# Can I get both the damage depth and the damaged permittivity of an ashed low-k line?

**Question.** I have a methylsilsesquioxane line of width $w$ = 100 nm. Oxygen ashing has left a damaged layer of depth $d$ on each sidewall, with relative permittivity $k_d$ above the value $k_0$ of the intact core. I want $d$ and $k_d$.

Two structures contain identical ashed lines. In one, the electrodes cover the two sidewalls, so the field is horizontal. In the other, they cover the top and bottom faces, so it is vertical. From each capacitance $C$ I get an effective permittivity $k_\text{eff} = C\,s/(\varepsilon_0 A)$, with electrode spacing $s$ and electrode area $A$. The values are made up for this exercise and rounded as data are:

| Quantity | Value | Standard error |
|---|---|---|
| intact film, $k_0$ | 2.20 | 0.01 |
| horizontal field, $k_h$ | 2.44 | 0.01 |
| vertical field, $k_v$ | 2.64 | 0.01 |

Is the horizontal value enough, perhaps with lines of other widths? If not, what do all three values give, and with what errors?

---

## Answer

The horizontal value isn't enough, and other widths don't help. Together with the vertical value it gives

- $k_d$ = 4.47 ± 0.21
- $d$ = 9.68 ± 0.92 nm

The two errors are strongly correlated, as shown below.

### The model

I take the damaged layers as uniform, isotropic and equally deep on both sides over the full height, with sharp boundaries to the core. The top and bottom faces are undamaged, the electrodes touch the line without a gap, there is no free charge inside it, and fringing fields are neglected. The geometry is treated as exactly known.

**Horizontal field.** The displacement $D$ is the same in all layers, and the field in a layer of permittivity $k$ is $D/(\varepsilon_0 k)$. Adding the voltages gives

$$V=\frac{D}{\varepsilon_0}\left(\frac{w-2d}{k_0}+\frac{2d}{k_d}\right).$$

By definition $V = Dw/(\varepsilon_0 k_h)$, so

$$k_h=\frac{w}{(w-2d)/k_0+2d/k_d}.$$

**Vertical field.** Now the field is the same in all layers, and the charges add in proportion to the widths:

$$k_v=\frac{(w-2d)\,k_0+2d\,k_d}{w}.$$

### Why horizontal data can't separate the unknowns

Rearrange the first result:

$$\frac{w}{k_h}=\frac{w}{k_0}-2d\left(\frac1{k_0}-\frac1{k_d}\right).$$

The unknowns enter through one combination, $2d(1/k_0-1/k_d)$, which doesn't contain $w$. Lines of other widths with the same $d$ and $k_d$ therefore measure the same combination again.

What the horizontal value does give is a bound. Solving for the depth,

$$d=\frac w2\,\frac{1-k_0/k_h}{1-k_0/k_d}.$$

This falls as $k_d$ rises and tends to $\tfrac w2(1-k_0/k_h)$ for $k_d\to\infty$. At the central values of the data, the depth must exceed 4.92 nm. At the other end, $d=w/2$ corresponds to $k_d=k_h$.

### Solving with both field directions

Let $f=2d/w$ be the damaged fraction of the width. The two model equations become

$$1-\frac{k_0}{k_h}=f\left(1-\frac{k_0}{k_d}\right),\qquad k_v-k_0=f\,(k_d-k_0).$$

Divide the second by the first. The fraction $f$ cancels, and the right-hand side reduces to $k_d$. With $u=k_h-k_0$ and $v=k_v-k_0$,

$$\boxed{k_d=\frac{k_h\,v}{u}},\qquad \boxed{d=\frac w2\,\frac{v}{k_d-k_0}=\frac w2\,\frac{uv}{\Delta}},\qquad \Delta=k_hv-k_0u.$$

The data must satisfy $k_v>k_h>k_0$. Then

$$k_d-k_v=\frac{k_0(k_v-k_h)}{u}>0,$$

so $k_d>k_v>k_0$ and $0<f<1$, as the geometry demands.

Here $u$ = 0.240 and $v$ = 0.440, which give $k_d$ = 4.47, $f$ = 0.194 and $d$ = 9.68 nm.

The plot below shows the depth that each measurement alone would require for an assumed $k_d$, with $w$ = 100 nm, $k_0$ = 2.20, $k_h$ = 2.44 and $k_v$ = 2.64 held fixed. Every point on the horizontal-field curve fits $k_h$ equally well, and the curve flattens towards the lower bound on the depth. The vertical-field curve falls more steeply and crosses it at $k_d$ = 4.47, which singles out one pair of values.

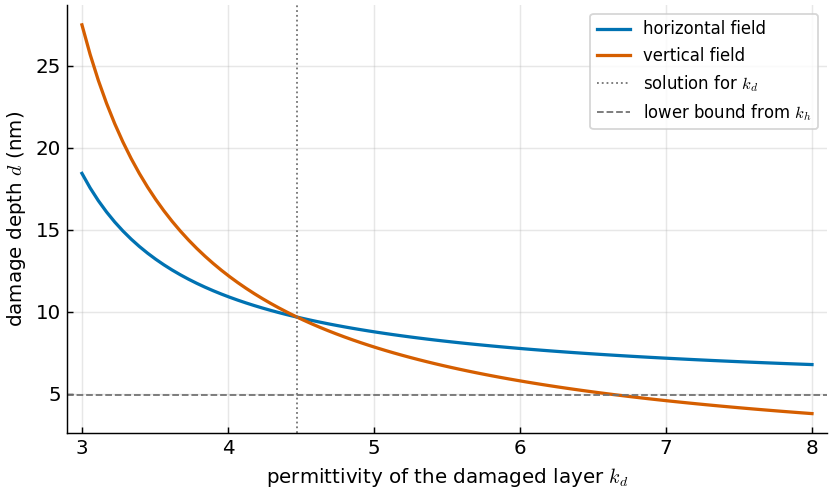

### How the errors carry through

Differentiating the boxed results, with $k_0$ varied inside $u$ and $v$ too, gives

$$\frac{\partial k_d}{\partial k_h}=-\frac{k_0v}{u^2},\qquad
\frac{\partial k_d}{\partial k_v}=\frac{k_h}{u},\qquad
\frac{\partial k_d}{\partial k_0}=\frac{k_h(k_v-k_h)}{u^2},$$

$$\frac{\partial d}{\partial k_h}=\frac w2\frac{k_0v^2}{\Delta^2},\qquad
\frac{\partial d}{\partial k_v}=-\frac w2\frac{k_0u^2}{\Delta^2},\qquad
\frac{\partial d}{\partial k_0}=-\frac w2\frac{k_hv^2-k_vu^2}{\Delta^2}.$$

Multiplying each derivative by the standard error of its datum gives the shifts:

| Datum raised by one standard error | Shift of $k_d$ | Shift of $d$ (nm) |
|---|---|---|
| $k_h$ | -0.168 | 0.72 |
| $k_v$ | 0.102 | -0.21 |
| $k_0$ | 0.085 | -0.54 |

For independent errors, to first order, the squares in each column add:

$$\sigma(k_d)^2=\sum_i\left(\frac{\partial k_d}{\partial x_i}\right)^2\sigma_i^2,\qquad
\sigma(d)^2=\sum_i\left(\frac{\partial d}{\partial x_i}\right)^2\sigma_i^2,$$

where $x_i$ runs over $k_h,k_v,k_0$. This yields the errors stated at the top.

As a check on the linear step, solve again with $k_h$ lowered and then raised by its standard error. The full formula gives $k_d$ = 4.65 and 4.31; the linear one gives 4.64 and 4.31.

The horizontal value contributes most to both errors, so it is the one to improve first. Halving its standard error, with the other two unchanged, would reduce the errors to 0.16 in $k_d$ and 0.68 nm in $d$.

### Don't treat the two errors as independent

In every row of the table the two shifts have opposite signs. Their products add up to the covariance, and the correlation coefficient is

$$\rho=\frac{1}{\sigma(k_d)\,\sigma(d)}\sum_i\frac{\partial k_d}{\partial x_i}\frac{\partial d}{\partial x_i}\sigma_i^2,$$

which equals −0.952 here. A deeper, less strongly damaged layer and a shallower, more strongly damaged one are hard to tell apart with these data.

One combination escapes most of this trouble. The vertical equation gives directly

$$d\,(k_d-k_0)=\frac{w\,v}{2},\qquad \sigma\big[d\,(k_d-k_0)\big]=\frac w2\sqrt{\sigma_v^2+\sigma_0^2},$$

where $\sigma_v$ and $\sigma_0$ are the standard errors of $k_v$ and $k_0$. Its value is 22 ± 0.71 nm, a relative error of 3.2 %, against 9.5 % for $d$ alone. If you compare ashing recipes, compare this product as well as the separate values, and quote $\rho$ with $d$ and $k_d$.